Inferring the gap and the pair-breaking path from two phonon mean free paths

1. The data

A model superconducting film of a tunnel detector absorbs longitudinal phonons at T = 0. The following readings were made for this exercise.

Phonon energy W₁ = 0.40 meV: mean free path ℓ₁ = 945 ± 5 nm
Phonon energy W₂ = 1.20 meV: mean free path ℓ₂ = 430 ± 2 nm

The mean free path is the distance over which the phonon intensity falls by a factor e. The errors are independent standard errors, and the energies are taken as sharp. Wanted are the pair-breaking energy D = 2Δ, the strength of the electron-phonon absorption, and the path ℓ_th of phonons just above D.

Premises: the gap Δ is isotropic, the electrons are clean enough to conserve momentum, and pair breaking is the sole loss. The phonon has W = ħω = ħcq, with constant sound speed c and q much smaller than the Fermi wavevector. Its coupling g to the electrons is spin-independent, with |g|² proportional to q. With ξ₀ = ħv_F/(πΔ), a phonon of energy D has qξ₀ = 2v_F/(πc), which is taken to be much larger than 1.

2. The absorption rate

Pause and predict: two terms of the coupling create the same pair of quasiparticles. Do their amplitudes add or subtract?

For a spin-independent coupling to the density they add, giving g(u′v + v′u). Here u² = (1 + ξ/E)/2, v² = (1 − ξ/E)/2 and E = √(ξ² + Δ²); primes mark the second electron state. Squaring gives

(u′v + v′u)² = ½[1 + (Δ² − ξξ′)/(EE′)].

At fixed q, the angle between q and the electron velocity sets ξ′ − ξ. Its range, of order ħv_F q, is much larger than W, so ξ and ξ′ can be integrated independently. The change from angle to ξ′ brings a factor 1/q, which cancels the q in |g|². The rate is therefore proportional to

J = ∫∫ dξ dξ′ (u′v + v′u)² δ(W − E − E′).

The terms odd in ξ cancel. With dξ = E dE/√(E² − Δ²) and four sign combinations, J is twice an energy integral. In the normal state the squared factor is 1 for ξξ′ < 0 and 0 for ξξ′ > 0, so J = 2W. The ratio of attenuations, superconducting to normal, is thus

S = (1/W) ∫ dE (EE′ + Δ²)/[√(E² − Δ²) √(E′² − Δ²)], E′ = W − E,

with E running from Δ to W − Δ. For W < D no pair can be created, and S = 0.

3. A form that can be inverted

Pause and predict: which substitution removes both square roots?

Put ξ = Δ sinh a and ξ′ = Δ sinh b, then s = (a + b)/2 and r = (a − b)/2. The identities

EE′(u′v + v′u)² = Δ² cosh² r
E + E′ = D cosh s cosh r

and da db = 2 ds dr turn J into

J = 2Δ² ∫∫ ds dr cosh² r δ(W − D cosh s cosh r).

The delta function has two roots in s, each with weight 1/√(W² − D² cosh² r). Dividing by 2W and using symmetry in r,

S = (D²/W) ∫ dr cosh² r/√(W² − D² cosh² r),

from r = 0 to the zero of the root. Now set D sinh r = √(W² − D²) sin φ. With y = D/W,

S(y) = ∫ dφ √(sin²φ + y² cos²φ), φ from 0 to π/2.

This is the complete elliptic integral of the second kind with parameter m = 1 − y². At threshold y = 1, so S jumps from 0 to π/2. For W much larger than D, S tends to 1.

The normal rate is proportional to W, so the normal path is λ/W with a constant λ. In the superconductor

1/ℓ = W S(D/W)/λ = (1/λ) ∫ dφ √(W² sin²φ + D² cos²φ).

Pause and predict: among phonons that break pairs, which travel farthest?

The last integrand grows with W for every φ between the limits. The path is therefore longest as W approaches D from above, where

ℓ_th = 2λ/(πD).

4. Finding D

Pause and predict: which combination of the readings is free of λ?

It is

R = W₂ℓ₂/(W₁ℓ₁) = S(D/W₁)/S(D/W₂).

To see whether R fixes D, define the logarithmic slope

g(y) = d ln S/d ln y = (y²/S) ∫ dφ cos²φ/√(sin²φ + y² cos²φ).

From here on g denotes this slope. It is the mean of p = y² cos²φ/(sin²φ + y² cos²φ), weighted with the integrand of S. Differentiating this mean gives

dg/d ln y = ⟨2p(1 − p)⟩ + ⟨p²⟩ − ⟨p⟩² > 0.

Since D/W₁ > D/W₂, it follows that R rises steadily with D. It runs from 1 at D → 0 to (π/2)/S(W₁/W₂) = 1.410 at D → W₁. The readings give R = 1.365, inside this interval, so there is one solution:

D = 0.363 meV, Δ = 0.181 meV.

Then λ = ℓ₂W₂S(D/W₂) = 566 nm meV, and

ℓ_th = 994 nm.

Which value of D lets both readings share one λ? The plot shows λ = ℓWS(D/W), calculated from each reading against a trial value of D, with the phonon energies fixed at 0.40 and 1.20 meV and the paths at 945 and 430 nm. The curve from the first reading starts lower but rises more steeply, and the two cross once, at D = 0.363 meV and λ = 566 nm meV.

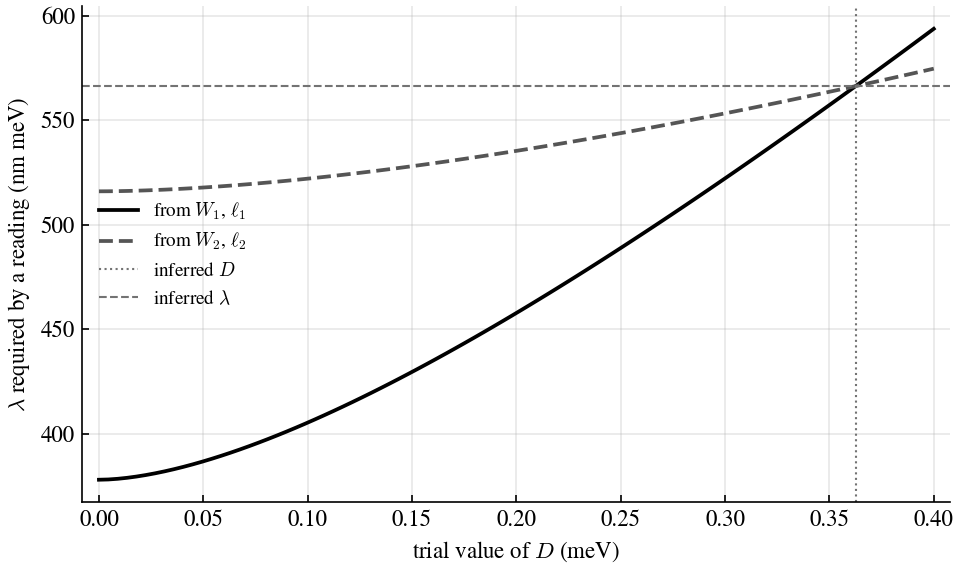

5. Carrying the errors through

Pause and predict: if both paths are too long by the same factor, what happens to D?

R is unchanged, so D is unchanged, while λ and ℓ_th grow by that factor. For general small errors write g₁ = g(D/W₁), g₂ = g(D/W₂) and G = g₁ − g₂. Differentiating ln R, then λ and ℓ_th, gives

d ln D = (d ln ℓ₂ − d ln ℓ₁)/G
d ln λ = (g₁ d ln ℓ₂ − g₂ d ln ℓ₁)/G
d ln ℓ_th = [(1 − g₂) d ln ℓ₁ − (1 − g₁) d ln ℓ₂]/G.

Here g₁ = 0.463, g₂ = 0.139 and 1/G = 3.09. A relative error in one path thus enters D multiplied by 3.09. With ε₁ and ε₂ the relative standard errors of the paths, independence gives, to first order,

σ_D/D = √(ε₁² + ε₂²)/G
σ_λ/λ = √(g₂²ε₁² + g₁²ε₂²)/G
σ_th/ℓ_th = √[(1 − g₂)²ε₁² + (1 − g₁)²ε₂²]/G.

The inferred values are

D = 0.363 ± 0.0079 meV
λ = 566 ± 4.0 nm meV
ℓ_th = 994 ± 16 nm.

Two standard errors above D still lie below W₁, so the solution stays in the range where both phonons break pairs.

6. What the jump does to the phonon energy

Let Π be the retarded phonon self-energy to lowest order in the coupling, with time factor exp(−iWt/ħ). The intensity decays at the rate c/ℓ = −2 Im Π/ħ. For the phonon with ħcq = D, Im Π at fixed q therefore jumps at W = D from 0 to −Γ, with Γ = ħc/(2ℓ_th).

Pause and predict: what does a jump in Im Π produce in Re Π?

The Kramers-Kronig relation Re Π(W) = (1/π) P∫ dW′ Im Π(W′)/(W′ − W), applied to a step of height −Γ from D to a fixed energy Λ > D, gives

−(Γ/π) ln|(Λ − W)/(D − W)|.

The rest of Im Π is continuous at D with finite one-sided slopes and adds a finite term there. Near threshold Re Π thus varies as (Γ/π) ln|W − D|: the jump in the attenuation comes with a logarithmic singularity, negative on both sides of D, in the real part of the self-energy.